# What fraction of randomly oriented single-grain Sn microbumps fails early?

**Question.** I am modelling small Sn microbumps with one grain each. The pad metal dissolves in the solder and is carried away by electromigration. In my model its diffusivity is $D_c$ along the c axis of the grain and $D_a$ at right angles to it, with $D_c>D_a$. The c axes point in random directions. What fraction of the joints has a diffusivity along the joint axis above some value $D$? Can I turn this into the fraction that has failed by time $t$, or may I put the mean diffusivity into the lifetime formula?

---

## Answer

For c axes distributed uniformly over the sphere, and for $D_a<D<D_c$,

$$P(D_n>D)=1-\sqrt{\frac{D-D_a}{D_c-D_a}},\qquad \langle D_n\rangle=\frac{D_c+2D_a}{3},$$

where $D_n$ is the diffusivity along the joint axis. If the life of a joint is $K/D_n$ with the same $K$ for all joints, the fraction failed by time $t$ is

$$F(t)=1-\sqrt{\frac{K/t-D_a}{D_c-D_a}},\qquad \frac{K}{D_c}\le t\le\frac{K}{D_a}.$$

The mean diffusivity does not replace this distribution: it gives neither the time of the first failures nor the mean life. The derivation follows.

### 1. Premises and conventions

1. Each joint is one grain with tetragonal symmetry about its c axis, and its orientation stays fixed. The solute has a symmetric diffusivity tensor $\mathbf D$ with $D_c>D_a>0$.
2. The unit vector $\mathbf n$ is the joint axis and points along the electron flow. A solute atom feels the uniform force $Ze\rho j\,\mathbf n$, where $e>0$ is the elementary charge, $Z>0$ the magnitude of the effective charge number, $\rho$ the resistivity and $j$ the magnitude of the current density. $Z$ and $\rho$ are taken as independent of orientation.
3. The solute is dilute and obeys the Nernst–Einstein relation, so its mobility tensor is $\mathbf D/(k_BT)$.
4. The solute concentration is held at a uniform value $C$, with the boundaries of the grain acting as sources and sinks.
5. A joint fails when its cathode pad, of thickness $h$ and atomic density $n_p$, has been consumed evenly. The pad supplies all the solute that enters the grain through the cathode face.
6. All joints share the same $T$, $j$, $C$, $Z$, $\rho$, $h$ and $n_p$. Their c axes are independent and uniformly distributed over the sphere.

### 2. From flux to life

Since $C$ is uniform, there is no flux from a concentration gradient. The drift flux is concentration times mobility times force:

$$\mathbf J=\frac{C\,Ze\rho j}{k_BT}\,\mathbf D\,\mathbf n .$$

This vector can have a sideways component. What leaves the pad through the cathode face, which is normal to $\mathbf n$, is the component along $\mathbf n$:

$$J_n=\mathbf n\cdot\mathbf J=\frac{C\,Ze\rho j}{k_BT}\,D_n,\qquad D_n=\mathbf n\cdot\mathbf D\,\mathbf n .$$

The flux is constant in time. The pad holds $n_ph$ atoms per unit area, so it is consumed at the time $t$ for which $J_nt=n_ph$. Hence

$$t=\frac{K}{D_n},\qquad K=\frac{n_p h\,k_BT}{C\,Ze\rho j}.$$

$K$ has the dimension of an area. By premise 6 it is the same for all joints, so the spread in life comes from $D_n$ alone.

### 3. Axial diffusivity of a tilted grain

Take crystal coordinates with the third axis along c. A quarter turn about c is a symmetry of the grain, so it must leave $\mathbf D$ unchanged. The turn $(x,y,z)\to(-y,x,z)$ transforms the tensor as

$$\begin{pmatrix}D_{11}&D_{12}&D_{13}\\D_{12}&D_{22}&D_{23}\\D_{13}&D_{23}&D_{33}\end{pmatrix}
\;\to\;
\begin{pmatrix}D_{22}&-D_{12}&-D_{23}\\-D_{12}&D_{11}&D_{13}\\-D_{23}&D_{13}&D_{33}\end{pmatrix}.$$

Equating the two matrices element by element gives:

- $D_{11}=D_{22}$, which is $D_a$;
- $D_{12}=-D_{12}$, hence $D_{12}=0$;
- $D_{13}=-D_{23}$ and $D_{23}=D_{13}$, hence both vanish.

The remaining element $D_{33}$ is $D_c$. With $\mathbf c$ the unit vector along the c axis, the tensor can be written without reference to coordinates:

$$\mathbf D=D_a\mathbf 1+(D_c-D_a)\,\mathbf c\,\mathbf c^{\mathsf T}.$$

Let $\theta$ be the angle between $\mathbf c$ and $\mathbf n$, so that $\mathbf c\cdot\mathbf n=\cos\theta$. Projecting on $\mathbf n$ from both sides gives

$$D_n=D_a+(D_c-D_a)\cos^2\theta=D_c\cos^2\theta+D_a\sin^2\theta .$$

Reversing $\mathbf c$ changes the sign of $\cos\theta$ and leaves $D_n$ as it was.

### 4. What "uniform over the sphere" means for $\theta$

On the unit sphere, the band between $\theta$ and $\theta+d\theta$ has circumference $2\pi\sin\theta$ and width $d\theta$. Dividing its area by the total area $4\pi$ gives the probability

$$dP=\frac{2\pi\sin\theta\,d\theta}{4\pi}=\frac12\sin\theta\,d\theta,\qquad 0\le\theta\le\pi .$$

So $\theta$ itself is not uniformly distributed. Set $x=\cos\theta$. Then $|dx|=\sin\theta\,d\theta$, and $x$ has the constant density $1/2$ on $[-1,1]$. For $u=|x|$ and $0\le s\le1$,

$$P(u\le s)=\int_{-s}^{s}\frac{dx}{2}=s .$$

Thus $u=|\cos\theta|$ is uniformly distributed on $[0,1]$, and

$$D_n=D_a+(D_c-D_a)\,u^2 .$$

### 5. Distribution and mean of the diffusivity

Since $D_c>D_a$, $D_n$ increases with $u$. For $D_a<D<D_c$ the condition $D_n>D$ is therefore equivalent to

$$u>s(D),\qquad s(D)=\sqrt{\frac{D-D_a}{D_c-D_a}} .$$

The uniform distribution of $u$ assigns this the probability $1-s(D)$:

$$\boxed{P(D_n>D)=1-\sqrt{\frac{D-D_a}{D_c-D_a}}}$$

The expression is 1 at $D=D_a$ and 0 at $D=D_c$, as it must be. The cumulative probability is $s(D)$, and its derivative is the density

$$p(D)=\frac{1}{2\sqrt{(D_c-D_a)(D-D_a)}} .$$

This density decreases with $D$: low diffusivities are more densely represented than high ones. The reason is that $u$ is uniformly distributed, while the slope $dD_n/du=2(D_c-D_a)u$ goes to zero as $u\to0$, where the c axis lies across the joint. Equal steps in $u$ thus cover smaller steps in $D_n$ there.

The mean follows from the uniform variable:

$$\langle D_n\rangle=\int_0^1\left[D_a+(D_c-D_a)u^2\right]du=D_a+\frac{D_c-D_a}{3}=\frac{D_c+2D_a}{3}.$$

This is one third of the trace of $\mathbf D$. The median is at $u=1/2$, which gives $D_a+(D_c-D_a)/4$ and lies below the mean.

### 6. Distribution of the life

The life $K/D_n$ decreases as $D_n$ increases. The fastest grains, with c along the joint, fail first, and those with c across the joint fail last. The two limits are

$$t_c=\frac{K}{D_c},\qquad t_a=\frac{K}{D_a}.$$

A joint has failed by time $t$ if $K/D_n\le t$, which means $D_n\ge K/t$. A single value of $D_n$ has probability zero, so $\ge$ and $>$ give the same result. Putting $D=K/t$ into the boxed formula gives

$$\boxed{F(t)=1-\sqrt{\frac{K/t-D_a}{D_c-D_a}},\qquad t_c\le t\le t_a}$$

with $F=0$ before $t_c$ and $F=1$ after $t_a$. Substituting $D_c=K/t_c$ and $D_a=K/t_a$ removes $K$:

$$F(t)=1-\sqrt{\frac{t_c\,(t_a-t)}{t\,(t_a-t_c)}} .$$

In terms of angle, the joints that have failed by $t$ are those whose c axis, taken without regard to its sense, lies within $\theta_*$ of the joint axis, where

$$\cos\theta_*=\sqrt{\frac{K/t-D_a}{D_c-D_a}},\qquad F=1-\cos\theta_* .$$

**Onset of failure.** Differentiating $F$ gives the density of lives

$$f(t)=\frac{K}{2t^2\sqrt{(D_c-D_a)(K/t-D_a)}} .$$

At $t=t_c$ the square root equals $D_c-D_a$, so

$$f(t_c)=\frac{K}{2t_c^2(D_c-D_a)}=\frac{1}{2t_c}\,\frac{D_c}{D_c-D_a}.$$

To first order in $t-t_c$, the early-failure fraction is therefore

$$F(t)\simeq\frac{D_c}{2(D_c-D_a)}\,\frac{t-t_c}{t_c}.$$

There is a failure-free period up to $t_c$, followed by a linear rise with nonzero slope.

**Time to a chosen fraction.** Setting $F(t_p)=p$ and solving for $t_p$ gives

$$\frac{K}{t_p}=D_a+(D_c-D_a)(1-p)^2,\qquad t_p=\frac{K}{D_a+(D_c-D_a)(1-p)^2}.$$

### 7. Why the mean diffusivity is not enough

Suppose one assigns every joint the life $K/\langle D_n\rangle$. At that time $K/t=\langle D_n\rangle$, and $\langle D_n\rangle-D_a=(D_c-D_a)/3$. The fraction already failed is

$$F\!\left(\frac{K}{\langle D_n\rangle}\right)=1-\frac{1}{\sqrt3},$$

or 0.423, whatever the values of $K$, $D_a$ and $D_c$ under the premises.

Nor is $K/\langle D_n\rangle$ the mean life. That is the average of $K/D_n$:

$$\langle t\rangle=\int_0^1\frac{K\,du}{D_a+(D_c-D_a)u^2} .$$

Substitute $u=\sqrt{D_a/(D_c-D_a)}\,\tan\psi$. The denominator becomes $D_a/\cos^2\psi$, and $du=\sqrt{D_a/(D_c-D_a)}\,d\psi/\cos^2\psi$. The integrand is then constant in $\psi$, and

$$\langle t\rangle=\frac{K}{\sqrt{D_a(D_c-D_a)}}\arctan\sqrt{\frac{D_c-D_a}{D_a}} .$$

The Cauchy–Schwarz inequality applied to $\sqrt{D_n}$ and $1/\sqrt{D_n}$ gives $\langle D_n\rangle\langle1/D_n\rangle\ge1$, with equality only if $D_n$ is constant. Here $D_n$ varies, so $\langle t\rangle>K/\langle D_n\rangle$. The mean life is longer than the life at mean diffusivity.

### 8. Several joints in series

Let $N$ joints be connected in series, so that the chain fails with its first joint. The orientations are independent, and the probability that all $N$ joints survive to $t$ is the product of their survival probabilities:

$$S_N(t)=\left[1-F(t)\right]^N=\left(\frac{K/t-D_a}{D_c-D_a}\right)^{N/2},\qquad t_c\le t\le t_a .$$

Setting $S_N=1/2$ gives the median life of the chain:

$$t_{1/2,N}=\frac{K}{D_a+(D_c-D_a)\,2^{-2/N}} .$$

As $N$ grows, $2^{-2/N}$ tends to 1 and the median chain life tends to $t_c$. A long chain is thus governed by $D_c$, not by the mean diffusivity.

### 9. Numerical illustration

Consider a model set of small Sn microbumps, one grain each, at 423 K and a current density of 10⁴ A/cm², with cathode pads 2 µm thick. The remaining parameters are assumed, and the results belong to this model:

| Assumed parameter | Value |
|---|---|
| $D_c$ | 2 × 10⁻⁶ cm²/s |
| $D_a$ | 10⁻⁷ cm²/s |
| solute concentration $C$ | 10¹⁷ cm⁻³ |
| pad atomic density $n_p$ | 8 × 10²² cm⁻³ |
| effective charge number $Z$ | 10 |
| resistivity $\rho$ | 2 × 10⁻⁷ Ω m |

The life constant is $K=$ 2.92 cm². The limits of life are $t_c=$ 405 h and $t_a=$ 8100 h.

Now ask for the fraction failed after 500 h. The diffusivity that separates failed from surviving joints is $K/t=$ 1.62 × 10⁻⁶ cm²/s. The distribution gives

$$F=1-\sqrt{\frac{K/t-D_a}{D_c-D_a}}$$

with the value 0.106. The failed joints are those with c axes within 26.6 degrees of the joint axis.

The other measures of life for the same joints are:

| Quantity | Time in h |
|---|---|
| fraction 0.01 failed | 413 |
| median life of a joint | 1410 |
| life at mean diffusivity, $K/\langle D_n\rangle$ | 1100 |
| mean life $\langle t\rangle$ | 2500 |
| median life of a chain of 20 joints | 433 |

The probability that such a chain of 20 joints survives 500 h is 0.107, although the life at mean diffusivity is 1100 h.

Both curves leave zero at the same time, $t_c$, but the one for chains of 20 joints then climbs far more steeply than the one for single joints. They show the failed fractions $1-S_N(t)$ and $F(t)$ for $K=$ 2.92 cm², $D_c=$ 2 × 10⁻⁶ cm²/s and $D_a=$ 10⁻⁷ cm²/s. At the marked life at mean diffusivity, a fraction 0.423 of the single joints and nearly all the chains have failed.

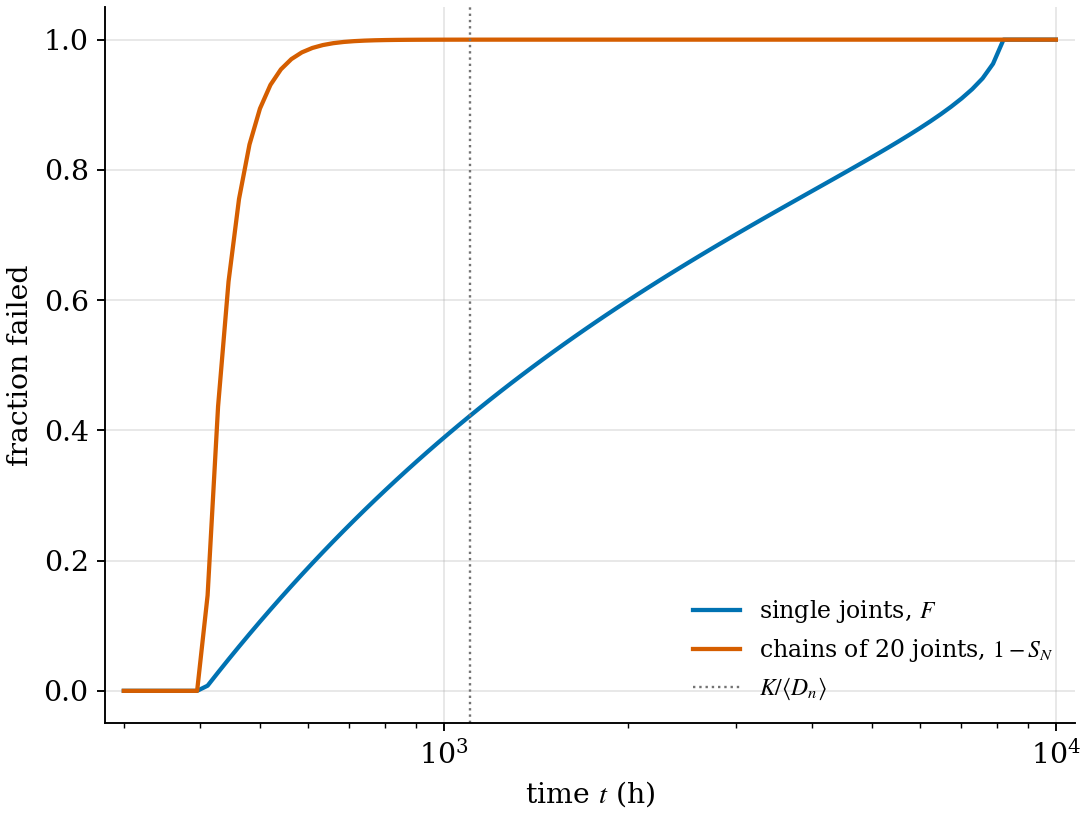

